Dear Ines,

Reshaping the electrodes and coils of your retarding immersion objective cannot bring its third-order spherical aberration to zero while the premises below hold. Here are two proofs, then a model objective landing at 1000 eV.

PREMISES AND SIGNS

The electrons (charge −e, mass m) are nonrelativistic. The fields are static, smooth and rotationally symmetric about z, and the region crossed by the beam contains no charge or current. The potential Φ is counted from the value at which an electron would be at rest. Its axial value φ(z) stays positive from the object plane z₀ to the image plane z₁, so there is no mirror. Object and image are real: rays actually leave an axial point at z₀ and, to first order, meet again at z₁.

A ray starting from the axis with slope α reaches the image plane at the height Δ = M C α³, to third order, where M is the signed magnification. The claim is C > 0.

Such a ray has zero canonical angular momentum. Its motion in (r, z), with r signed, is therefore governed by W = Φ − eA²/(2m), where A is the azimuthal vector potential. The source-free field equations fix the off-axis fields. With axial magnetic field B and b = B√(e/2m),

W = φ − (φ″ + b²)r²/4 + N r⁴/64 + …,  N = φ⁽⁴⁾ + 4bb″.

FIRST DERIVATION: LEAST ACTION

The path makes ∫√W √(1 + r′²) dz stationary. The parts of the integrand of second and fourth order are

L₂ = √φ [r′²/2 − (φ″ + b²)r²/(8φ)],
L₄ = −(√φ/128) {[4r′² + (φ″ + b²)r²/φ]² − N r⁴/φ}.

L₂ gives the paraxial equation (√φ h′)′ + (φ″ + b²)h/(4√φ) = 0. Take h(z₀) = 0 and h′(z₀) = 1; imaging means h(z₁) = 0. Put r = αh + δ, with δ and δ′ zero at z₀. Then

(√φ δ′)′ + (φ″ + b²)δ/(4√φ) = ∂L₄/∂r − (∂L₄/∂r′)′, taken at r = αh.

Multiply by h and integrate. Because h vanishes at both ends and L₄ is homogeneous of degree 4,

−√φ₁ h′₁ δ₁ = 4α³ ∫L₄(h, h′) dz.

The paraxial solution g with g(z₀) = 1, g′(z₀) = 0 has g(z₁) = M. The constancy of √φ(gh′ − g′h) gives M√φ₁h′₁ = √φ₀, hence

C = −(4/√φ₀) ∫L₄(h, h′) dz.

To find its sign, write s = h′/h, a = φ′/φ, c = φ″/φ, β = b/√φ, d = b′/√φ and w = √φ h⁴. Then

s′ = −s² − as/2 − (c + β²)/4,  a′ = c − a²,  β′ = d − aβ/2.

Integrating by parts twice replaces φ⁽⁴⁾/φ by c[(4s − a/2)² + 4s′ − a′/2]. One integration by parts replaces bb″/φ by −d² − βd(4s − a/2). The end terms vanish with h. Thus C = (1/(32√φ₀)) ∫wG dz, with

G = 16s⁴ − 4cs² + 8β²s² + 5c²/2 + 3cβ² + β⁴ + 6acs − 3a²c/4 + 4d² + 16βds − 2aβd.

Now add (wX)′ to the integrand, where

X = −16s³ − 8as² − 2a²s − 17a³/12 − 4β²(s + a).

Since wX contains a factor h, this adds nothing to the integral. It changes G into G + X′ + (4s + a/2)X, which equals

(5/2)(c + 6as/5 − 9a²/10)² + (12/5)a²(s + 7a/9)² + 7a⁴/108
+ 4(d + βs − 5aβ/4)² + 4β²(s + a/4)² + 2β⁴.

At intermediate images s diverges, but wG and wX are polynomials in h and h′ there, so the integrations remain valid. Every term is nonnegative. Their sum can vanish along the whole path only if a = β = 0 throughout. Then h is a straight line with no second zero, contrary to the real image. So C > 0.

SECOND DERIVATION: NEWTON'S EQUATIONS IN TIME

Let t be time multiplied by √(e/m), and let dots mean d/dt. Then r̈ = ∂W/∂r and ṙ² + ż² = 2W. An axial electron follows Z(t), with speed v = √(2φ) and v̇ = φ′. It leaves z₀ at t = 0 and reaches z₁ at t = T. Put Q = (φ″ + b²)/2, evaluated at Z(t).

To first order r̈ = −Qr, with r(0) = r(T) = 0 and ṙ(0) = αv₀. The true electron is at Z + ζ and r + ρ, with ζ of second and ρ of third order, both zero at t = 0. Energy conservation at second order gives

d(ζ/v)/dt = −P/(2v²),  P = ṙ² + Qr².

The radial equation at third order is

ρ̈ + Qρ = −(ζ/v)Q̇r + N r³/16.

Multiply by r and integrate from 0 to T. Since Ṗ = r²Q̇, integration by parts turns the ζ term into a square:

−ṙ₁ρ₁ = −(ζ₁/v₁)ṙ₁² − ∫P²/(2v²) dt + ∫N r⁴/16 dt.

The electron crosses the image plane at Δ = ρ₁ − ζ₁ṙ₁/v₁, and the constant Wronskian gives Mṙ₁ = αv₀. Therefore

v₀Cα⁴ = ∫[P²/(2v²) − N r⁴/16] dt.

Now let σ = ṙ/r, ω = v̇/v and ν = v̈/v = φ″, so that σ̇ = −σ² − (ν + b²)/2 and ω̇ = ν − ω². With d/dz = (1/v)d/dt, parts taken twice on φ⁽⁴⁾ and once on b″ give 16v₀Cα⁴ = ∫(r⁴/v²)K dt, with

K = 2(2σ² + ν + b²)² + 3ν² + 2νb² − 3ν(2σ − ω)² + 4ḃ² + 4bḃ(4σ − ω).

Add the derivative of (r⁴/v²)Y, which integrates to zero because r vanishes at both ends:

Y = −8σ³ − 8ωσ² − 4ω²σ − 6ω³ − 4b²σ − 8b²ω.

K becomes K* = K + Ẏ + (4σ − 2ω)Y, or

K* = 5ν² + (12σω − 19ω²)ν + 4ḃ² + (8σ − 20ω)bḃ
+ ω²(12σ² − 8σω + 30ω²) + b²(8σ² − 16σω + 26ω²) + 4b⁴.

Let an adversary choose ν and ḃ freely at each instant. The smallest K* comes from ν = (19ω² − 12σω)/10 and ḃ = (5ω/2 − σ)b, so for every field

K* ≥ ω²[(24/5)(σ + 37ω/24)² + 13ω²/24] + b²(2σ + ω)² + 4b⁴ ≥ 0.

As before, the products with r⁴ stay regular where r = 0. A zero integral would require ω = b = 0 throughout, hence a straight ray that never returns to the axis. Again C > 0.

A MODEL OBJECTIVE

Take a uniform retarding field and a uniform magnetic field over the whole path. The object-side energy of 10000 eV, the path length L = 20 mm and the image-side slope of 0.01 used below are assumed. Here N = 0 and r = (αv₀T/π) sin(πt/T), so P = α²v₀² is constant. With L = (v₀ + v₁)T/2,

C = v₀²T/(2v₁) = Lφ₀/[√φ₁(√φ₀ + √φ₁)].

Here M = −1. Referred to the image-side slope α₁ = −α√(φ₀/φ₁), the aberration is Δ = C₁α₁³, with

C₁ = Lφ₁/[√φ₀(√φ₀ + √φ₁)] = 1.52 mm.

The focusing condition eB/(2m) = π/(transit time) requires B = 69.7 mT. At the assumed slope, Δ = 1.52 nm.

The exact motion confirms C. Every electron returns to the axis after the same time T, whatever its starting angle θ, but it is then short of the image plane by v₀T(1 − cos θ). To leading order this shortfall, multiplied by the final slope, gives Δ = −Cα³.

Can a different landing energy rid this model of its aberration? The plot shows C and C₁ against the landing energy, with the object-side energy held at 10000 eV, the path length at 20 mm, and B readjusted to keep the image in focus. Stronger retardation lowers C₁ but raises C, and both stay positive over the whole range.

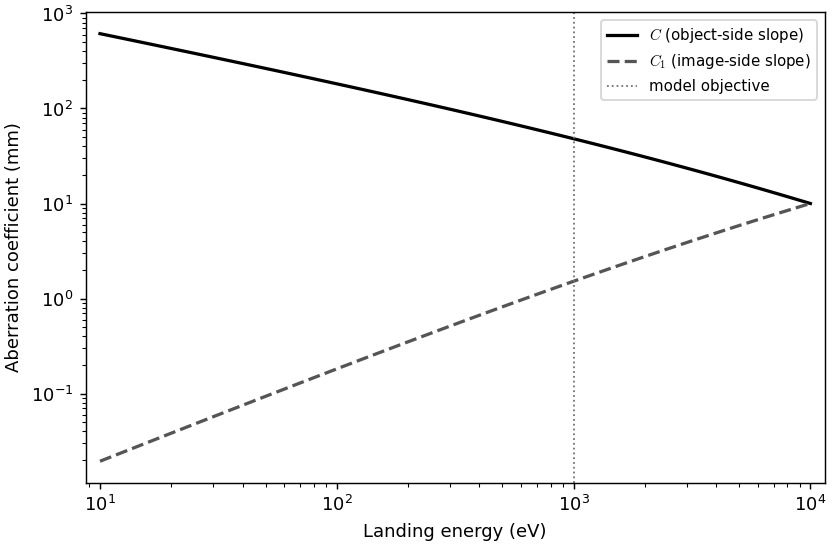

WHAT EACH ROUTE ASSUMES

Both routes use all the premises above. Rotational symmetry and the absence of sources tie the r⁴ term of W to φ and b. The real object and image remove the end terms. Positive φ permits the divisions by φ and v.

The first route also assumes the principle of least action at fixed energy, with z as the path parameter, so z must increase along the ray. It needs no expansion of the electron's timing.

The second assumes Newton's equations and an expansion about a moving axial electron, so it must convert a displacement at fixed time into one at a fixed plane. It uses no variational principle.

If you drop a premise, these proofs no longer decide the sign of C.

Yours,
Jonas